QUESTION OF RESPONSE: HOW FAST MAY A WAFER PASS BENEATH A LAMINAR PRECURSOR STREAM?

Setting
- Spatial ALD of a zinc oxide channel layer, diethylzinc half-cycle, on an oxidised silicon wafer.
- A flat head faces the wafer across a gap H = 1 mm. Diethylzinc in N2 flows through the gap with mean speed v = 5 m/s.
- Total pressure P = 100000 Pa, temperature T = 420 K, diethylzinc mole fraction X = 2 × 10⁻⁴.
- Reactive zone length along the stream: L = 2 mm. The wafer moves with the stream at speed U.
- Model parameters: assumed diffusivity D = 10 mm²/s of diethylzinc in N2; assumed uptake at saturation Ns = 5 molecules per nm².

Let U* be the largest wafer speed at which the surface is saturated at the zone exit. Predict sign and size of the change in U* when, starting each time from the setting above,
(a) the whole stream is doubled at unchanged composition;
(b) N2 is added until the total flow doubles, with the diethylzinc feed unchanged;
(c) the gap is halved at unchanged volume flow;
(d) the zone length is doubled;
(e) the zone is cut into two halves, each with its own fresh stream;
(f) the total pressure is halved at unchanged mole fraction, temperature and molar flow.

1. THE LIMIT

Coordinates: x along the stream from the zone entrance, y upward from the wafer. Head at rest, steady state.

Premises
- Laminar, developed flow in the gap; uniform pressure and temperature; dilute ideal gas.
- Concentration layer thin against H, so the gas speed in it is g y, with g the wall shear rate.
- Wafer slow against the gas in the layer, so U is dropped from the gas speed.
- Diffusion along x dropped against diffusion along y.
- Reaction so fast that c = 0 at the wall wherever open sites remain. A full surface takes up nothing. No desorption.
- The wafer enters with all sites open. The stream enters with concentration c0 = X P/(kB T).
- The head does not consume precursor.

Shear rate. The developed profile is u = 6 v (y/H)(1 − y/H). Its mean is v and its slope at the wafer is

  g = 6 v/H.

Layer equation:

  g y ∂c/∂x = D ∂²c/∂y², with c = c0 at x = 0 and for y → ∞, c = 0 at y = 0.

Define the layer thickness δ(x) = (9 D x/g)^(1/3) and η = y/δ(x). Put c = c0 f(η). Since δ ∝ x^(1/3),

  ∂c/∂x = −c0 η f′/(3x),  ∂²c/∂y² = c0 f″/δ².

Insert these and use g δ³ = 9 D x:

  f″ = −3 η² f′, so f′ = A exp(−η³).

The conditions f(0) = 0 and f(∞) = 1, with ∫₀^∞ exp(−s³) ds = Γ(4/3), give A = 1/Γ(4/3).

Flux into the wall:

  J(x) = D c0 f′(0)/δ(x) = D c0/[Γ(4/3) δ(x)].

J falls as x^(−1/3). Integration over the zone gives a factor 3/2:

  ∫₀^L J dx = (3/2) D c0 L/[Γ(4/3) δ(L)] = K c0 (D² g L²)^(1/3),
  K = 3/[2 · 9^(1/3) Γ(4/3)] = 0.8075.

Cross-check by mass balance. The uptake must equal what the stream lacks at the exit, ∫₀^∞ g y (c0 − c) dy. With y = η δ(L) this is g c0 δ(L)² ∫₀^∞ η (1 − f) dη. Integration by parts gives 1/[6 Γ(4/3)] for the last integral, and hence the same K.

From flux to speed. A wafer element spends dx/U in each dx. If sites stay open up to the exit, it has collected (1/U) ∫₀^L J dx per unit area. Saturation requires this to reach Ns:

  U ≤ U* = K c0 (D² g L²)^(1/3)/Ns.

Below U*, the sites fill at a point xs inside the zone. The layer equation carries nothing upstream, so the flux before xs is unchanged. The collected amount grows as x^(2/3), hence

  xs/L = (U/U*)^(3/2).

Above U*, the wafer leaves with the filled fraction U*/U.

Two forms to reason with:

  U* ∝ D c0 L/[δ(L) Ns]  (what crosses the layer, times contact length)
  d ln U* = d ln c0 − d ln Ns + (2/3) d ln D + (1/3) d ln g + (2/3) d ln L

2. STARTING POINT

- c0 = 3.45 × 10²¹ m⁻³
- g = 30000 s⁻¹
- δ(L) = 0.182 mm
- U* = 128 mm/s

Thin layer: δ(L)/H = 0.182.
Slow wafer: U*/[g δ(L)] = 0.0234.

Near the entrance δ(x) tends to zero, so there is a short stretch where g δ(x) < U*. Uptake up to x grows as x^(2/3), that is, as δ(x)². This stretch therefore supplies the share {U*/[g δ(L)]}² = 5.47 × 10⁻⁴ of the uptake in the solution above.

Precursor use. Per unit width, the wafer takes U* Ns and the stream brings c0 v H. The captured share is 0.0370.

3. THE CHANGES: REASON FIRST, THEN CALCULATE

(a) Whole stream doubled, same composition

Reasoning. Sign: plus. Faster gas renews the layer and makes it thinner; the gradient at the wall steepens. Size: less than double, because c0 and D stay put and the layer thins as g^(−1/3).

Calculation. v → 2v, so g → 2g.
  U* → 2^(1/3) U* = 1.26 U* = 161 mm/s.

Consequences. The feed doubles but the uptake at the limit rises by 2^(1/3), so the captured share falls by the factor 2^(−2/3). A wafer left at the old speed now fills at xs = L/√2 = 1.41 mm.

(b) N2 added, diethylzinc feed unchanged

Reasoning. Two effects oppose each other. Dilution halves c0 and with it the flux at given layer thickness. The faster gas thins the layer, which returns a factor 2^(1/3). The loss enters with power 1, the gain with power 1/3. Sign: minus.

Calculation. c0 → c0/2, g → 2g.
  U* → 2^(−2/3) U* = 0.630 U* = 80.3 mm/s.

Consequences. A wafer left at the old speed leaves with the filled fraction 0.630. To restore the old limit by length, L^(2/3) must grow by 2^(2/3): the zone must be twice as long.

Raising the whole stream, as in (a), and adding only N2, as in (b), move the limit in opposite directions. The plot shows U* against the mean gas speed v for both, with H = 1 mm, L = 2 mm, P = 100000 Pa, T = 420 K, D = 10 mm²/s and Ns = 5 molecules per nm² held fixed. From the common starting point at v = 5 m/s, the first curve rises as v^(1/3) and the second falls as v^(−2/3), so that at doubled flow the two limits differ by a factor of 2.

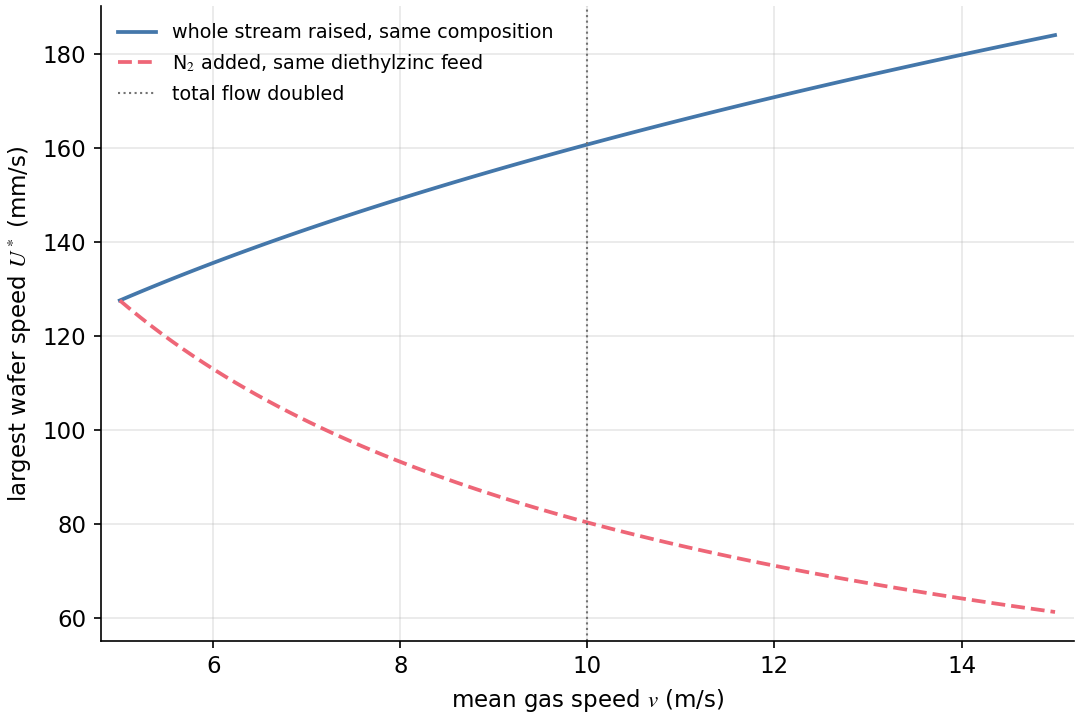

(c) Gap halved, same volume flow

Reasoning. Sign: plus. The same volume passes through half the height, so the mean speed doubles. The profile also has half the height in which to rise. Both steepen it at the wafer.

Calculation. v → 2v and H → H/2, so g = 6v/H → 4g.
  U* → 4^(1/3) U* = 1.59 U* = 202 mm/s.

Consequences. Feed and composition are unchanged, so the captured share rises by the same factor 4^(1/3). The layer thins by 4^(−1/3), the gap by 1/2. Their ratio therefore rises by 2^(1/3), to 0.229: the change moves towards the edge of the thin-layer premise.

(d) Zone length doubled

Reasoning. Sign: plus. The contact time at given speed doubles. Size: less than double, since the added half lies beneath gas already depleted near the wall and receives a smaller flux.

Calculation. L → 2L.
  U* → 2^(2/3) U* = 1.59 U* = 202 mm/s.

Consequences. The added half supplies the share 1 − 2^(−2/3) = 0.370 of the new uptake. The feed is unchanged, so the captured share rises by 2^(2/3).

(e) Zone cut into two halves, each with a fresh stream

Conditions. Each half has length L/2 and its own stream with the original c0, v and H. The spent gas is removed between the halves. No co-reactant acts there, so the filled sites add up.

Reasoning. Sign: plus. Total reactive length is unchanged, but the layer starts again from zero thickness at the second inlet. The second half then collects as much as the first.

Calculation. One half collects (1/2)^(2/3) of the original uptake; two collect 2 · (1/2)^(2/3) = 2^(1/3).
  U* → 2^(1/3) U* = 1.26 U* = 161 mm/s.

Consequence. This equals the gain in (a), and the total feed is doubled in both. A second inlet and a doubled stream buy the same speed for the same precursor. With n equal parts the factor is n · n^(−2/3) = n^(1/3).

(f) Total pressure halved; same mole fraction, temperature and molar flow

Reasoning. Half the pressure halves c0. For a dilute gas at fixed temperature, Chapman–Enskog theory gives D ∝ 1/P, so D doubles and the product D c0 stays the same. The same molar flow fills twice the volume, so v and g double. Then D/g is unchanged, and so is the layer thickness. Same D c0 across the same layer: no effect.

Calculation. c0 → c0/2, D → 2D, g → 2g.
  U* → (1/2) · 2^(2/3) · 2^(1/3) U* = U* = 128 mm/s.

Contrast. Hold the volume flow instead of the molar flow. Then g stays put, D/g doubles and the layer thickens by 2^(1/3). Sign: minus.
  U* → 2^(−1/3) U* = 0.794 U* = 101 mm/s.

The sign of a pressure effect is thus undefined until the quantity held fixed is named.

4. SUMMARY

Change: factor on U*, new limit
(a) stream doubled: 2^(1/3), 161 mm/s
(b) N2 added: 2^(−2/3), 80.3 mm/s
(c) gap halved: 2^(2/3), 202 mm/s
(d) length doubled: 2^(2/3), 202 mm/s
(e) two fresh halves: 2^(1/3), 161 mm/s
(f) pressure halved, molar flow held: 1, 128 mm/s
(f′) pressure halved, volume flow held: 2^(−1/3), 101 mm/s

Premises after the changes. The largest δ/H, with δ taken at the end of each zone, is 0.229. The largest ratio of wafer speed to g δ is 0.0371, reached in (e), where each layer ends thinner and the wafer moves faster.

The speeds in mm/s rest on the assumed D and Ns. The factors do not: both parameters cancel in the ratios, given the premises of section 1 and, for (f) and (f′), D ∝ 1/P.